The energy derivative in variational Monte Carlo and the zero-variance force estimator

1. Premises

We use atomic units (ħ = mₑ = e = 4πε₀ = 1), with lengths in bohr, energies in hartree and forces in hartree/bohr. The nuclei are clamped point charges, and the Hamiltonian is

H = −½ Σᵢ ∇ᵢ² + V,

where V is the Coulomb energy of all pairs of particles, nuclear repulsion included. We displace one nucleus, of charge Z, along the x axis and call its coordinate X. Electron i lies at distance rᵢ from this nucleus, and xᵢ is its x coordinate minus X. The symbol ∂_X means differentiation at fixed electron positions and fixed parameters, so ∂_X xᵢ = −1 and ∂_X rᵢ = −xᵢ/rᵢ. The force is F = −dE/dX.

The trial function Ψ is real and need not be normalised; lnΨ stands for ln|Ψ|. It depends on the electron positions, on X and on parameters pₖ. We assume:

(a) Ψ is continuous, and smooth except where two particles meet. Its zeros occupy no volume, and it decays exponentially at large distances together with its derivatives.

(b) Where the distance r between two particles tends to zero, an nth derivative of Ψ with respect to the electron coordinates or X grows no faster than r¹⁻ⁿ, for n = 1, 2, 3.

(c) The energy is differentiable in the parameters, which follow differentiable paths pₖ(X).

With dτ covering all electron coordinates, define the average and the local energy by

⟨A⟩ = ∫Ψ²A dτ / ∫Ψ² dτ,   E_L = HΨ/Ψ.

The variational energy is then E = ⟨E_L⟩. Variational Monte Carlo (VMC) estimates ⟨A⟩ by the mean of the estimator A over M configurations drawn from Ψ². For independent configurations that mean has variance σ²/M, where σ² = ⟨A²⟩ − ⟨A⟩². We therefore seek a force estimator with the right mean and a finite σ.

2. Differentiating the energy

Predict: in E = ∫Ψ²E_L dτ / ∫Ψ² dτ, how many factors depend on X, and what does each contribute?

There are three: the local energy, the weight and the normalisation. By (b), Ψ²E_L = ΨHΨ grows at most as 1/r and its X derivative at most as 1/r². Both are integrable with the volume element 4πr² dr, so we may differentiate under the integral. Put

D = ∂_X lnΨ,

so that ∂_X Ψ² = 2DΨ². The quotient rule gives

∂_X E = ⟨∂_X E_L⟩ + 2⟨E_L D⟩ − 2E⟨D⟩.

Combining the last two terms and adding the chain rule for the parameters, we obtain

dE/dX = ⟨∂_X E_L + 2(E_L − E)D⟩ + Σₖ (∂E/∂pₖ)(dpₖ/dX).   (1)

Predict: when can the last sum be evaluated without knowing dpₖ/dX?

If the parameters make the energy stationary, then ∂E/∂pₖ = 0 and the sum vanishes, whatever the values of dpₖ/dX. A parameter held constant also drops out. A parameter that changes with X according to some other rule keeps its term.

3. A family of terms with zero mean

For a function Q of the electron positions, define

G[Q] = (H − E_L)(QΨ)/Ψ.

Predict: does the potential V survive in G[Q]?

It does not. The product rule gives

H(QΨ) = Q HΨ − ½ Ψ Σᵢ ∇ᵢ²Q − Σᵢ ∇ᵢQ·∇ᵢΨ.

The first term equals E_L QΨ and is removed by the subtraction, which leaves

G[Q] = −½ Σᵢ ∇ᵢ²Q − Σᵢ ∇ᵢQ·∇ᵢ lnΨ.   (2)

Multiplied by the weight, this is a divergence:

Ψ²G[Q] = −½ Σᵢ ∇ᵢ·(Ψ²∇ᵢQ).

Call Q admissible if each Ψ²∇ᵢQ decays exponentially, is smooth away from the points where particles meet, and grows no faster than 1/r near them. Cut out a sphere of radius δ around each such point and apply Gauss's theorem. The flux at infinity vanishes. The flux through a small sphere is bounded by a constant times δ²/δ, which tends to zero with δ. Hence

⟨G[Q]⟩ = 0 for every admissible Q.   (3)

We may add G[Q] to an estimator without changing its mean, and choose Q to change its variance. The proof did not require Ψ to be an eigenfunction.

4. The three parts of the force

Predict: is a term of the form G[Q] already present in equation (1)?

Differentiate E_L = HΨ/Ψ and use ∂_X Ψ = DΨ:

∂_X E_L = ∂_X H + H(DΨ)/Ψ − E_L D = ∂_X H + G[D].   (4)

The function D is admissible, because Ψ²∇ᵢD = Ψ∇ᵢ(∂_X Ψ) − (∂_X Ψ)∇ᵢΨ meets the conditions by (a) and (b). Thus ⟨∂_X E_L⟩ = ⟨∂_X H⟩.

The kinetic operator does not depend on X. The attraction −Z/rᵢ has the derivative −Zxᵢ/rᵢ³, so the bare force estimator is

f = −∂_X H = f_N + Z Σᵢ xᵢ/rᵢ³,   (5)

where the constant f_N is the repulsive force from the other nuclei. The sign says that an electron at xᵢ > 0 pulls the nucleus towards larger X. Equation (1) becomes

F = ⟨f⟩ − 2⟨(E_L − E)D⟩ − Σₖ (∂E/∂pₖ)(dpₖ/dX).   (6)

We call these three contributions, signs included, the Hellmann–Feynman term, the Pulay term and the parameter term.

5. Why the bare estimator fails

Predict: f grows as 1/r² near the nucleus. Is its mean finite? Is its variance?

Write x/r = cosθ for the electron that approaches the nucleus. In the mean, the factor r² of the volume element cancels the singularity, and the integral converges. In the second moment it does not. Let n₀ > 0 be the electron density at the nucleus, and exclude the region r < δ. Since cos²θ integrates to 4π/3 over the solid angle, the leading part as δ → 0 is

⟨f²⟩ ≈ (4π/3) Z² n₀ ∫ r² dr/r⁴ ≈ (4π/3) Z² n₀/δ.   (7)

Cross terms between different electrons contain each singularity once and remain finite, so they cannot cancel this growth. The variance is infinite, and σ²/M supplies no error bar for any M.

6. Removing the singularity

Predict: which Q makes the term −½∇²Q in equation (2) cancel Zx/r³?

The Laplacian lowers the power of r by two and preserves the angular factor cosθ, so try a multiple of x/r. For r > 0, ∇²(1/r) = 0, and the product rule gives

∇²(x/r) = 2 ∂(1/r)/∂x = −2x/r³.

We therefore choose

Q₁ = −Z Σᵢ xᵢ/rᵢ.

With eₓ the unit vector along x and eᵣ the radial unit vector,

∇(x/r) = (eₓ − cosθ eᵣ)/r,   |∇(x/r)| = sinθ/r ≤ 1/r,   (8)

so Q₁ is admissible. Equation (2) gives

G[Q₁] = −Z Σᵢ xᵢ/rᵢ³ + Z Σᵢ ∇ᵢ(xᵢ/rᵢ)·∇ᵢ lnΨ.

Adding this to equation (5) cancels the singular sum:

f₁ = f + G[Q₁] = f_N + Z Σᵢ ∇ᵢ(xᵢ/rᵢ)·∇ᵢ lnΨ.   (9)

By equation (3), ⟨f₁⟩ = ⟨f⟩. By equation (8), the square of each term in the sum, multiplied by Ψ², is at most |∇ᵢΨ|²/rᵢ². This is integrable because ∇ᵢΨ is bounded and decays exponentially. Hence f₁ has finite variance, even if Ψ has nodes.

Replacing f by f₁ in equation (6) leaves the force unchanged. If D is bounded, the Pulay estimator −2(E_L − E)D has finite variance too, since Ψ(E_L − E) = (H − E)Ψ grows at most as 1/r and is square integrable.

7. Zero variance

Predict: if Ψ is an eigenfunction of H, which Q makes the force estimator a constant?

Equation (4) supplies the answer. For any trial function,

f + G[−D] = −∂_X E_L.   (10)

Suppose that, at fixed parameters, HΨ = E(X)Ψ throughout an interval of X. Then E_L = E(X) at every configuration, and the right side of equation (10) is the constant −dE/dX. Its variance is zero. Thus Q = D = ∂_X lnΨ is the zero-variance choice for the energy derivative ∂_X H, and Q = −D is the choice for the force f. The Pulay estimator vanishes at every configuration as well, and averaging equation (10) gives the Hellmann–Feynman theorem, F = ⟨f⟩.

Predict: how is Q₁ related to −D for a one-electron atom?

For Ψ = exp(−Zr) we have D = Zx/r, so Q₁ = −D. Directly, ∇lnΨ = −Zeᵣ is perpendicular to ∇(x/r), and f₁ = 0 at every point. Each single configuration returns the zero force on an isolated atom, whereas f has infinite variance for the same function.

8. Illustration: H₂⁺ in an LCAO trial function

Fix proton A at the origin and put proton B at X = R = 2 bohr. We calculate the force on B, so Z = 1, f_N = 1/R², and a positive force lengthens the bond. With r_A and r_B the distances of the electron from the protons, the linear combination of atomic orbitals (LCAO) is

Ψ = a + b,   a = exp(−ζr_A),   b = exp(−ζr_B).

Its one parameter is the exponent ζ. Abbreviate u = b/Ψ, w = ζR and c = x/r_B, with x measured from B. From ∇²a = (ζ² − 2ζ/r_A)a and its counterpart for b,

E_L = 1/R − ζ²/2 + [ζ(1 − u) − 1]/r_A + (ζu − 1)/r_B.   (11)

Since ∂_X b = ζcb and ∂_X a = 0, we have D = ζuc, which is bounded.

For the energy, use the coordinates ξ = (r_A + r_B)/R ≥ 1 and η = (r_A − r_B)/R between −1 and 1. After integration over the azimuth, dτ = πR r_A r_B dξ dη. Multiplied by ζ³/π, the integrals of a² and a²/r_A are 1 and ζ, and those of ab, a²/r_B and ab/r_B are respectively

S = (1 + w + w²/3) exp(−w),
J = [1 − (1 + w) exp(−2w)]/R,
K = ζ(1 + w) exp(−w).

Averaging equation (11) and using the symmetry between A and B gives

E = 1/R − ζ²/2 + [(ζ − 1)(ζ + K) − J − K]/(1 + S).   (12)

The norm is ∫Ψ² dτ = 2π(1 + S)/ζ³, so the density at B is n₀ = ζ³[1 + exp(−w)]²/[2π(1 + S)].

Predict: which of the two orbitals contributes to ∇c·∇Ψ in equation (9)?

Let e_A and e_B be the unit vectors from the protons to the electron. Then ∇lnΨ = −ζ[(1 − u)e_A + u e_B]. By equation (8), ∇c is perpendicular to e_B, so the gradient of b drops out. The relation r_A e_A = r_B e_B + R eₓ gives e_A·∇c = R(1 − c²)/(r_A r_B), and therefore

f₁ = 1/R² − ζR(1 − u)(1 − c²)/(r_A r_B).   (13)

Predict: does the choice Q = −D also give a finite variance for this trial function?

Differentiate equation (11), using ∂_X u = ζu(1 − u)c:

−∂_X E_L = 1/R² − (ζu − 1)c/r_B² − ζ²u(1 − u)c(1/r_B − 1/r_A).

At B, u = 1/[1 + exp(−w)]. Unless ζu − 1 vanishes there, the 1/r_B² singularity remains and the argument of section 5 gives an infinite variance. It vanishes under the cusp condition

ζ = 1 + exp(−ζR).   (14)

Then ζu − 1 is of order r_B, no term grows faster than 1/r, and the variance is finite. This exponent changes with R, and implicit differentiation gives

dζ/dR = −ζ exp(−w)/[1 + R exp(−w)].

We compare three rules for the exponent: the constant ζ = 1, the cusp value from equation (14), and the optimised value, at which ∂E/∂ζ = 0 in equation (12).

Predict: which of the three needs a parameter term?

The cusp rule does, because its exponent neither stays constant nor makes the energy stationary. In the table, the averages are obtained by integration over Ψ², so they carry no sampling noise. The row −ΔE/ΔR is a central difference of equation (12) with steps of ±0.0001 bohr, with ζ determined anew at each distance. All entries are in atomic units.

Quantity | Constant ζ | Cusp ζ | Optimised ζ
ζ | 1 | 1.1089 | 1.2387
E | -0.55377 | -0.57683 | -0.58651
⟨f⟩ | 0.11609 | 0.10133 | 0.08673
⟨f₁⟩ | 0.11609 | 0.10133 | 0.08673
Pulay term | -0.06229 | -0.07152 | -0.08642
Parameter term | 0 | -0.01477 | 0
F from equation (6) | 0.05380 | 0.01504 | 0.00031
−ΔE/ΔR | 0.05380 | 0.01504 | 0.00031
(4π/3)n₀ | 0.542 | 0.731 | 1.02
σ of f₁ | 0.101 | 0.105 | 0.110

In each column, f and f₁ have the same mean, and the three terms of equation (6) add up to the negative slope of the energy. Optimising ζ removes the parameter term but leaves the Pulay term, which in the last column cancels 99.6 per cent of the Hellmann–Feynman term.

The force on proton B is plotted against R, together with its Hellmann–Feynman and Pulay terms, for the constant exponent ζ = 1, which needs no parameter term. The Hellmann–Feynman term is repulsive over the whole range shown and by itself would predict no bond. Only with the negative Pulay term does F pass through zero, at the energy minimum for this exponent, R = 2.49 bohr.

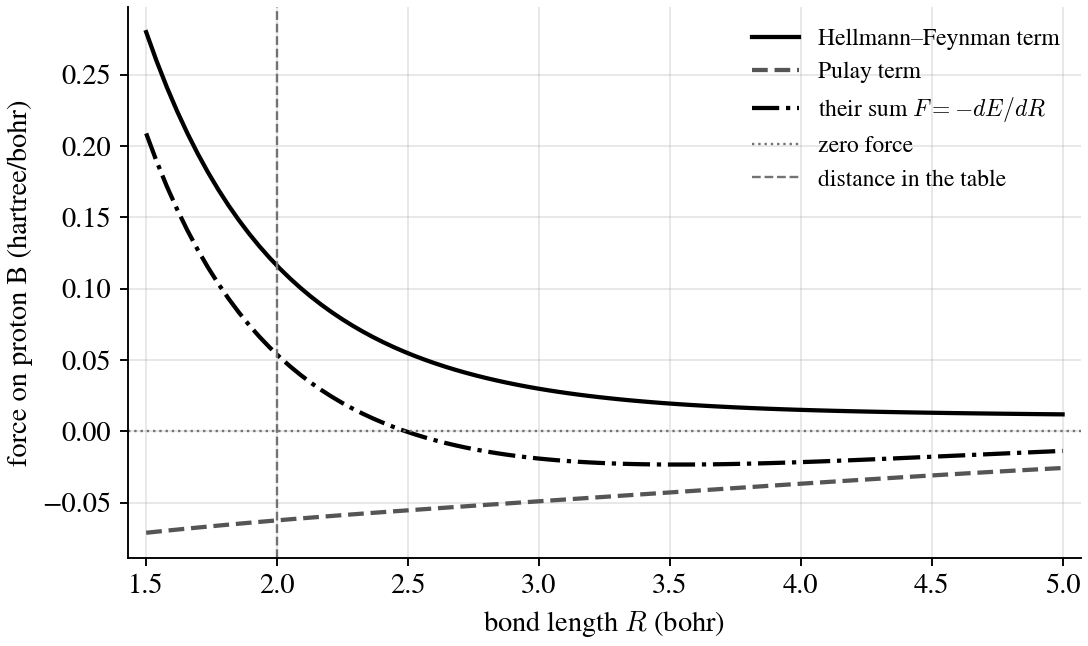

For that optimised function, the second moment of f diverges as 1.02/δ when the excluded radius δ shrinks. The estimator f₁ has σ = 0.110 hartree/bohr, so 10000 independent configurations determine the same Hellmann–Feynman term with a standard error of 0.0011 hartree/bohr.